PROBLEM

A model bed of high-area alumina pellets removes trace HF from a nitrogen stream. The bed starts free of HF, and the feed starts at t = 0.

Given:
bed length L = 0.2 m
superficial velocity u = 0.5 m s⁻¹
temperature T = 300 K, pressure p = 100 kPa
feed y₀ = 100 ppm HF, outlet limit y_b = 1 ppm HF (parts per million by moles)
molecular mass of HF m = 20.01 amu
diameter of the spherical pellets d = 4 mm

Assumed for the model:
film coefficient k_f = 0.05 m s⁻¹
void fraction between pellets ε = 0.4
bulk density of the bed ρ_b = 800 kg m⁻³
saturation loading w = 0.05 kg HF per kg alumina

Find (a) the time t_b at which the outlet reaches the limit, (b) the fraction of the bed's capacity used by then, and (c) the bed length that extends this time to 100 h at the same u.

Premises: plug flow without axial dispersion; uniform T, p and u; HF as single molecules of an ideal gas; no resistance inside the pellets; irreversible uptake up to a fixed loading.

SOLUTION, WITH COMMENTS BESIDE EACH LINE

[1] Beside "uptake rate = k c, until q = q_b"

The film carries the flux k_f (c − c_s) per pellet area, where c_s is the gas concentration at the pellet surface. The rectangular isotherm sets c_s = 0 while the loading q is below q_b. At q = q_b uptake stops, the flux vanishes, and c_s rises to c. That is why the rate switches from k c to zero.

Here q and q_b are masses of HF per bed volume, so k_f must be multiplied by the pellet area per bed volume. For spheres this is a = 6(1 − ε)/d:

a = 900 m⁻¹
k = k_f a = 45 s⁻¹
q_b = w ρ_b = 40 kg m⁻³

The feed concentration in the same mass units is

c₀ = y₀ p m/(k_B T) = 8.02 × 10⁻⁵ kg m⁻³.

[2] Beside "u ∂c/∂z = −k c"

No ε appears, because u is flow per total cross-section and k refers to total bed volume. The term for HF stored in the void gas is set aside here; comment 9 restores it.

[3] Beside "first the inlet layer saturates"

While no layer is full, the balance gives c = c₀ exp(−kz/u), and the loading is q = k c₀ t exp(−kz/u). It is largest at z = 0, so the inlet fills first, at

t₁ = q_b/(k c₀) = 1.11 × 10⁴ s = 3.08 h.

Up to t₁ the outlet is constant at c/c₀ = exp(−N), with

N = kL/u = (45 s⁻¹)(0.2 m)/(0.5 m s⁻¹) = 18.

This initial slip is 1.52 × 10⁻⁶ ppm.

[4] Beside "the saturated front moves at v = u c₀/q_b"

A steady front need not be assumed; it follows. Let the bed be full up to z_s(t). Behind z_s there is no uptake, so c = c₀. Ahead of it,

c = c₀ exp[−k(z − z_s)/u].

At every moment so far, the uptake rate ahead of the front has been exp(−kz/u) times a function of time alone. Its time integral q has the same form, hence ∂q/∂z = −kq/u there.

The front is the place where q(z_s, t) = q_b. Differentiating this along the front, with derivatives taken on the unsaturated side, gives

v ∂q/∂z + ∂q/∂t = −v k q_b/u + k c₀ = 0,

so v = u c₀/q_b from the first moment, and z_s = v(t − t₁). Since q and c fall off with the same exponential, q/q_b = c/c₀ ahead of the front.

The tail keeps its shape once the inlet is full, and only its position changes. The curves show the loading q/q_b along the model bed at t₁/2, t₁, 15 h, 30 h and 45 h, with u = 0.5 m s⁻¹, k = 45 s⁻¹ and a feed of 100 ppm HF. Between the last three times the front advances by equal steps, leaving a full bed behind it.

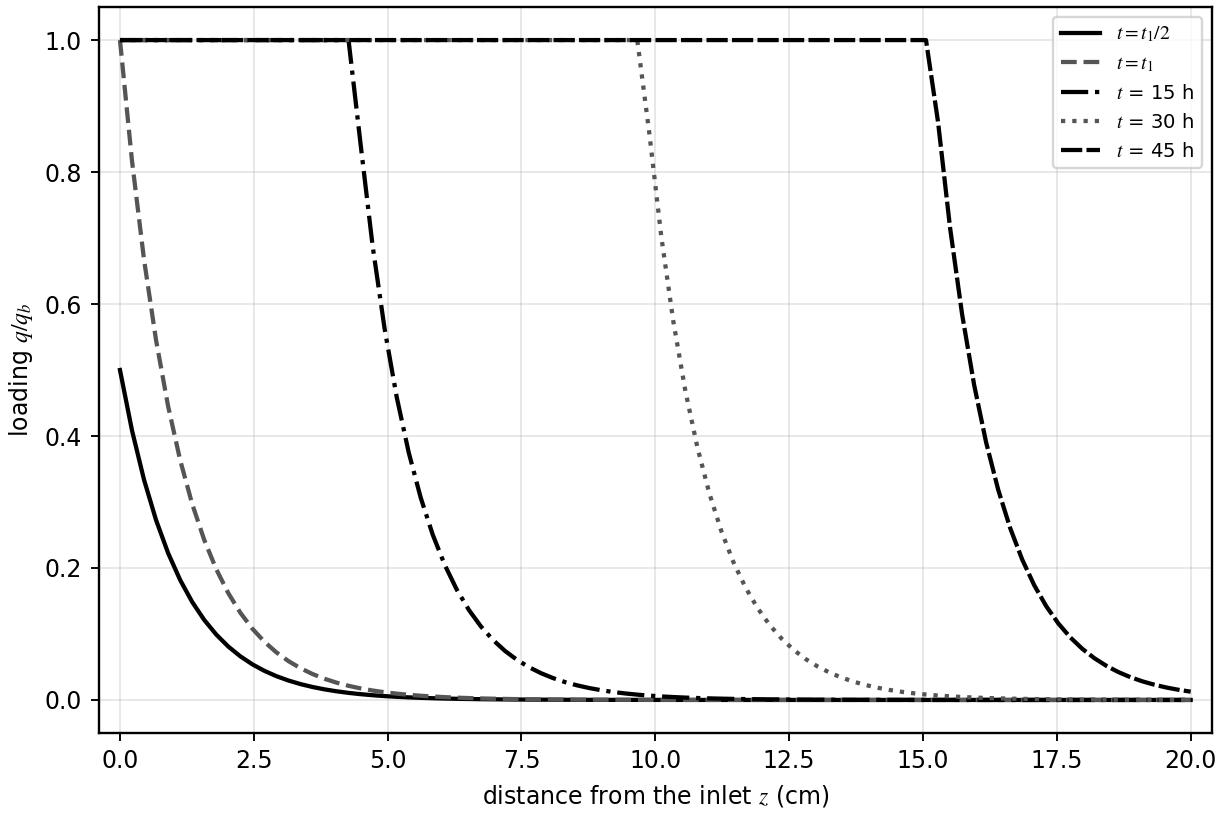

[5] Beside "c/c₀ = exp[N(t/t_s − 1) − 1]"

Set z = L in the profile and define t_s = q_b L/(u c₀), the time in which the feed brings in as much HF as the bed can hold. Then

k z_s/u = (k c₀/q_b)(t − t₁) = N t/t_s − 1,
c/c₀ = exp(−N + k z_s/u) = exp[N(t/t_s − 1) − 1].

The final −1 is the waiting time t₁ = t_s/N, during which the front has not yet left the inlet. The formula holds for

t_s/N ≤ t ≤ t_s(1 + 1/N).

At the lower end it gives exp(−N), which joins comment 3. At the upper end it gives 1, and the whole bed is full.

[6] Beside "does the −1 belong there?"

A mass balance decides. The integral of 1 − c/c₀ over all time, multiplied by u c₀, must equal the capacity q_b L, so the integral must equal t_s. In units of t_s, the two stages contribute

(1 − e^(−N))/N before t₁,
1 − (1 − e^(−N))/N after t₁.

Their sum is 1, as required. Without the −1, the curve would reach c = c₀ at t_s, before the bed could be full, since some HF has already slipped through.

[7] Beside "(a) the time to the limit" and "(b) the capacity used"

At uniform T and p the concentration ratio equals the mole-fraction ratio: x_b = c_b/c₀ = y_b/y₀ = 0.0100. This exceeds exp(−N), so the limit is reached during the second stage. Solving the outlet formula for time:

t_b = t_s[1 + (1 + ln x_b)/N]

t_s = (40 kg m⁻³)(0.2 m)/[(0.5 m s⁻¹)(8.02 × 10⁻⁵ kg m⁻³)]
= 1.99 × 10⁵ s = 55.4 h

t_b = 1.60 × 10⁵ s = 44.3 h.

The bed is then full up to z_s, and the partly loaded tail holds q_b(u/k)(1 − x_b) per cross-section. Dividing the total by q_b L gives the used fraction:

η = (t_b/t_s − 1/N) + (1 − x_b)/N = t_b/t_s − x_b/N = 0.799.

The subtracted x_b/N is the HF that has passed the outlet, in units of the bed's capacity.

[8] Beside "(c) the length for a longer run"

Multiply the formula for t_b by v = L/t_s and solve for length. For a required time t_d,

L_d = v t_d + (u/k)[ln(c₀/c_b) − 1].

The first term is the length the feed would fill; the second pays for the tail:

v t_d = 0.361 m
(u/k)[ln(c₀/c_b) − 1] = 0.0401 m
L_d = 0.401 m.

The second term does not contain t_d. The length therefore grows by a factor of 2.01, while the run time grows by the larger factor 2.26.

[9] Beside "gas storage is set aside"

Restoring the void gas, initially free of HF, gives

ε ∂c/∂t + u ∂c/∂z = −∂q/∂t.

Use the local clock τ = t − εz/u, which starts when the feed gas arrives at z. At fixed t, ∂c/∂z equals its value at fixed τ minus (ε/u) ∂c/∂τ. The storage term cancels, leaving u ∂c/∂z = −k c at fixed τ, with ∂q/∂τ = k c. These are the equations already solved.

The outlet formula thus keeps its shape, with t replaced by t − εL/u. The delay is

εL/u = 0.160 s,

a fraction 1.0 × 10⁻⁶ of t_b.

ANSWERS FOR THE MODEL BED

(a) t_b = 44.3 h
(b) η = 0.799
(c) L_d = 0.401 m